On the statement. A precursor A enters a blind hole and reacts on its wall, and each molecule of A consumed releases ν molecules of a by-product B. Let z be the depth below the mouth, pA and pB the partial pressures, and MA and MB the molecular masses. The build-up law reads

pB(z) − pB(0) = γ [pA(0) − pA(z)],   γ = ν √(MB/MA).   (1)

On the premises. The state is steady, and gas and wall share one temperature T. Molecules collide with the wall and not with one another. Every species leaves the wall with the cosine law and with the speeds of a Maxwell gas at T, and adsorbed molecules do not migrate. The one reaction is the sole source or sink of A and B. The mouth opens on a reservoir of gas at rest with fixed partial pressures pA0 = pA(0) and pB0 = pB(0). No premise concerns the rate law.

On ν = 4. For TiN growth take the overall reaction

6 TiCl4 + 8 NH3 → 6 TiN + 24 HCl + N2,

with A = TiCl4 and B = HCl. All four chlorine atoms of a precursor molecule leave as HCl, so ν = 4. The masses MA = 189.68 amu and MB = 36.46 amu give γ = 1.754.

On the square root. A Maxwell gas has the mean speed v = √(8kT/(πM)), with k the Boltzmann constant, and strikes unit area at the rate pv/(4kT). Flights are straight and their directions are drawn from the same cosine law for all species, so the probability of crossing a passage is set by its shape. The net number of molecules crossing per unit time under a pressure difference Δp is therefore CΔp/(kT), where the conductance C is v times a geometric factor. For any passage,

CA/CB = vA/vB = √(MB/MA).   (2)

On the smallest model. Replace the hole by two cells, each with uniform pressures. Link 1 joins the reservoir to the upper cell 1, and link 2 joins cell 1 to the lower cell 2, which has no other outlet. Let R1 and R2 be the numbers of A molecules consumed per unit time in the cells. Link 1 must supply both cells and link 2 the lower one:

CA1 (pA0 − pA1) = kT (R1 + R2),
CA2 (pA1 − pA2) = kT R2.   (3)

The same links carry ν times as many B molecules outward:

CB1 (pB1 − pB0) = νkT (R1 + R2),
CB2 (pB2 − pB1) = νkT R2.   (4)

On "whatever the rate law". Write ρ1 = CA1/CB1 and ρ2 = CA2/CB2, and call the precursor drops across the links Δ1 = pA0 − pA1 and Δ2 = pA1 − pA2. Eliminating the rates between (3) and (4) gives

pB1 − pB0 = νρ1Δ1,   pB2 − pB0 = ν (ρ1Δ1 + ρ2Δ2).   (5)

By (2), ρ1 = ρ2 = √(MB/MA), and both lines of (5) become (1). The rates were eliminated without being evaluated. They may depend nonlinearly on any of the pressures, follow different laws in the two cells, or be negative.

On why two cells are needed. With a single cell, the ratio of by-product rise to precursor drop is νρ1 for any conductances, and there is no second depth to compare. With two cells, the ratio at the bottom is ν times a mean of ρ1 and ρ2 weighted by Δ1 and Δ2. The weights depend on the kinetics, because (3) gives Δ2/Δ1 = (CA1/CA2) R2/(R1 + R2). The mean is independent of the weights if and only if ρ1 = ρ2. Two cells thus expose the property behind "at every depth": the conductance ratio is the same in every link.

On where the kinetics enter. Equation (1) ties pB to pA, and a rate law is still needed to fix pA. Assume for the model a rate per unit wall area that is first order in A, inhibited by B and independent of NH3:

r = κ pA/(1 + K pB).

Here κ is a rate constant and K an inhibition constant. Define the depletion x = 1 − pA/pA0. Equation (1) gives pB = pB0 + γ pA0 x, so the rate becomes a function of one variable:

r = r0 f(x),   f(x) = (1 − x)/(1 + βx),   β = Kγ pA0/(1 + K pB0),   (6)

where r0 = κ pA0/(1 + K pB0) is the rate at the reservoir composition.

On the size of the links. Take a cylinder of diameter d and depth L with an inert floor, and put the cell centres at L/4 and 3L/4. Each cell has the wall area a = πdL/2. Give a link of length ℓ the conductance (πd²/4)D/ℓ, with the long-tube Knudsen diffusivity D = dv/3. The link lengths are L/4 and L/2, so for each species C1 = πd³v/(3L) and C2 = C1/2. Define the reaction probability s0 at the reservoir composition by r0 = s0 pA0 vA/(4kT). Equations (3) then read

x1 = Da [f(x1) + f(x2)],   x2 = x1 + 2 Da f(x2),   (7)

with the Damköhler number Da = a r0 kT/(CA1 pA0) = (3/8) s0 (L/d)².

On the closed form. Define the step coverage of the model as S = R2/R1 = f(x2)/f(x1), with 0 < S < 1, and treat S as given and Da as unknown. Equations (7) become x1 = Da f(x1)(1 + S) and x2 = Da f(x1)(1 + 3S), so

x2 = q x1,   q = (1 + 3S)/(1 + S).

The definition of S now says S (1 − x1)(1 + βq x1) = (1 − q x1)(1 + βx1), which expands to

βq (1 − S) x1² + b x1 − (1 − S) = 0,   b = q − S + β (Sq − 1).

The left side is negative at x1 = 0 and equals S (1 − 1/q)(1 + β) > 0 at x1 = 1/q. One root therefore lies between them, where both precursor pressures are positive:

x1 = 2 (1 − S)/[b + √(b² + 4βq (1 − S)²)],
Da = x1/[(1 + S) f(x1)].   (8)

Without inhibition, β = 0, this reduces to x1 = (1 − S)/(q − S) and Da = (1 − S)/(2S).

On the numbers. Take T = 900 K, d = 50 nm, L = 2000 nm, pA0 = 10 Pa and pB0 = 2 Pa, and require S = 0.8. The mean speeds are vA = 317 m/s and vB = 723 m/s. Compare K = 0 with an assumed K = 1 Pa⁻¹, for which β = 5.85. In each case κ is chosen to give the required S, so the entries are properties of the model. The HCl pressures are computed from the balances (4).

Quantity | No inhibition | Inhibited
Da | 0.125 | 0.0357
s0 | 2.08 × 10⁻⁴ | 5.95 × 10⁻⁵
r in cell 1 (nm⁻² s⁻¹) | 10.8 | 2.82
pA1 (Pa) | 8.163 | 9.522
pA2 (Pa) | 6.531 | 9.097
pB1 (Pa) | 5.221 | 2.839
pB2 (Pa) | 8.084 | 3.584
(pB1 − pB0)/(pA0 − pA1) | 1.754 | 1.754
(pB2 − pB0)/(pA0 − pA2) | 1.754 | 1.754

The two rate laws give different pressures, and all four ratios equal γ. In the plane of pA and pB, the four states lie on one line of slope −γ through the reservoir point. The kinetics select the positions along that line.

On what the build-up costs. The step coverage factorises as

S = (pA2/pA1) × (1 + K pB1)/(1 + K pB2).

In the inhibited case the depletion factor is 0.955 and the HCl factor is 0.837, so HCl causes the larger part of the loss. At fixed S, equation (3) makes R1 proportional to x1. The inhibited model must therefore grow at 0.260 times the rate of the uninhibited one to reach the same coverage. As S → 1, q tends to 2 and b to 1 + β, and by (8) this factor tends to 1/(1 + β) = 0.146.

On the general statement. Let the feature have any profile along z, and describe transport by Knudsen diffusion. The net downward flow of a species X is

NX = −[vX G(z)/(kT)] dpX/dz,

where G(z) > 0 depends on the shape and is common to all species. For the cylinder, G = πd³/12. The flow NA through a plane equals the consumption of A on all surfaces below it, floor included, and the same surfaces produce ν times as much B. Hence NB + νNA = 0 at each depth, the counterpart of (3) and (4). Dividing out G(z) gives

d/dz (vB pB + ν vA pA) = 0.   (9)

Integration from the mouth and use of (2) give (1). The two-cell model keeps both ingredients of this proof: the balance of flows below a plane, and a geometric factor common to A and B.

On two cells against the continuum. For the cylinder with K = 0, the wall area per unit volume is 4/d and the diffusion equation is DA pA″ = (4/d) kT r, with primes denoting d/dz. With pA′(L) = 0 at the inert floor,

pA(z) = pA0 cosh[φ(1 − z/L)]/cosh φ,   φ² = 3 s0 (L/d)² = 8 Da.

The by-product obeys DB pB″ = −ν (4/d) kT r with pB′(L) = 0. At the s0 of the uninhibited column, these equations give pA = 8.390 Pa and pB = 4.823 Pa at z = L/4. At z = 3L/4 they give pA = 6.684 Pa and pB = 7.815 Pa. The two-cell model has the larger depletion at both depths, but the continuum ratio of rise to drop is again 1.754. Coarsening the hole moves the states along the line (1) and leaves the line unchanged.

On two cells against the continuum, in profile. The curves show the continuum pressures along the hole and the points show the two-cell values, for K = 0, s0 = 2.08 × 10⁻⁴, pA0 = 10 Pa and pB0 = 2 Pa. At every depth HCl has risen by γ = 1.754 times the fall of TiCl4, so the HCl points lie above their curve by γ times the distance that the TiCl4 points lie below theirs.

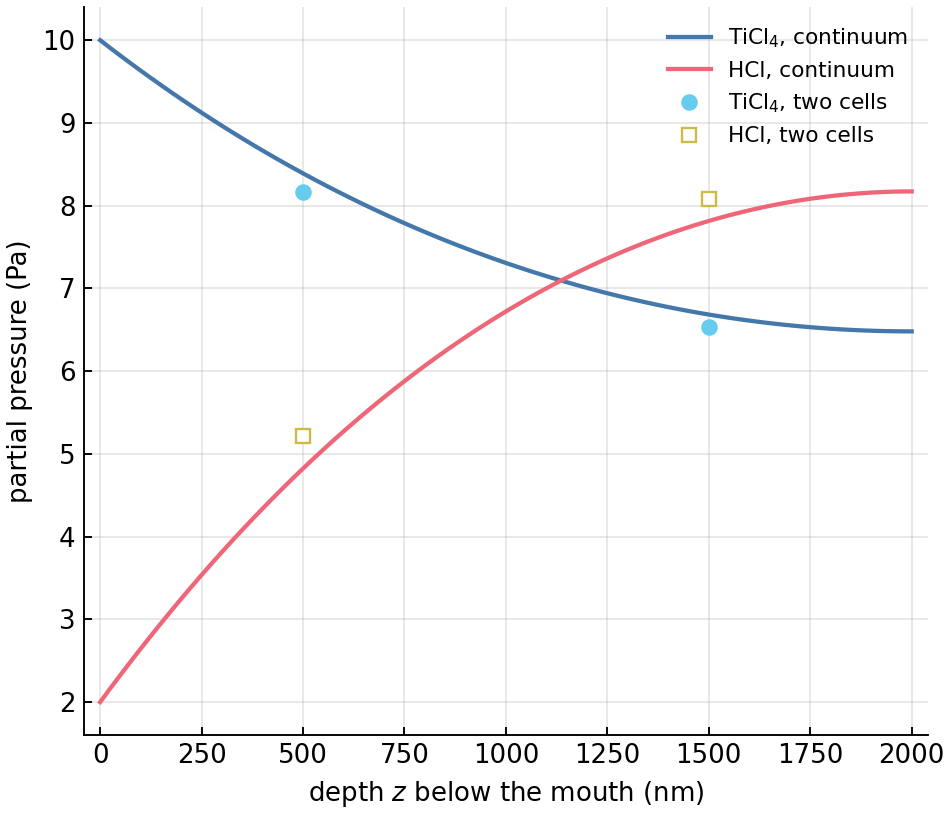

On dispensing with diffusion. Divide the wall into any number of uniform patches. Let Fij be the fraction of molecules leaving patch i that next strike patch j, and Fi0 the fraction that escape through the mouth, so that Σj Fij + Fi0 = 1. Let I and E be the arrival and emission rates per unit area. The reciprocity of view factors under the cosine law gives, for each species,

Ii = Σj Fij Ej + Fi0 I0,   I0 = p0 v/(4kT),

where p0 is its reservoir pressure. On each patch EA = IA − r and EB = IB + νr, so the combination W = IB + νIA equals EB + νEA. Its excess over the reservoir value, ui = Wi − W0, then satisfies ui = Σj Fij uj.

Suppose u had a positive maximum on some patch. That patch could not see the mouth, and every patch it sees would share the maximum. Following a chain of lines of sight to a patch that does see the mouth gives a contradiction. The same argument excludes a negative minimum, so W = W0 on every patch.

At a point in the gas, a surface emitting E within the solid angle dΩ contributes the number density E dΩ/(πv), and the mouth acts as a surface emitting I0. Define each partial pressure as kT times the number density. Summing over all directions gives vB pB + ν vA pA = 4kT W0 at every point. Thus (1) holds for free flights in a feature of any aspect ratio.

On the ceiling. Since pA cannot be negative, (1) gives pB ≤ pB0 + γ pA0. For the reservoir above, HCl cannot exceed 19.5 Pa, however deep the hole or fast the reaction.

On the other gases. The proofs apply to any species X with a signed coefficient νX per TiCl4 consumed, counted positive for products:

pX(z) − pX(0) = νX √(MX/MA) [pA(0) − pA(z)].

For NH3, νX = −4/3 and MX = 17.03 amu, so its pressure falls by 0.400 Pa per pascal of TiCl4 depletion. A reservoir pressure ratio of NH3 to TiCl4 above 0.400 therefore keeps NH3 from running out at any depth. For N2, νX = 1/6 and MX = 28.01 amu give a rise of 0.0640 Pa per pascal. Summed over all four gases, the total pressure rises by 0.418 Pa per pascal of TiCl4 depletion.

On "one reaction". Let a second process remove B from the two cells at the rates Q1 and Q2 without returning A. In (4), each νRi is replaced by νRi − Qi, and the bottom cell obeys

pB2 − pB0 = γ (pA0 − pA2) − kT [(Q1 + Q2)/CB1 + Q2/CB2].

With such a sink the state lies below the line (1), by the pressure drop that the removed flows of B would produce across the two links.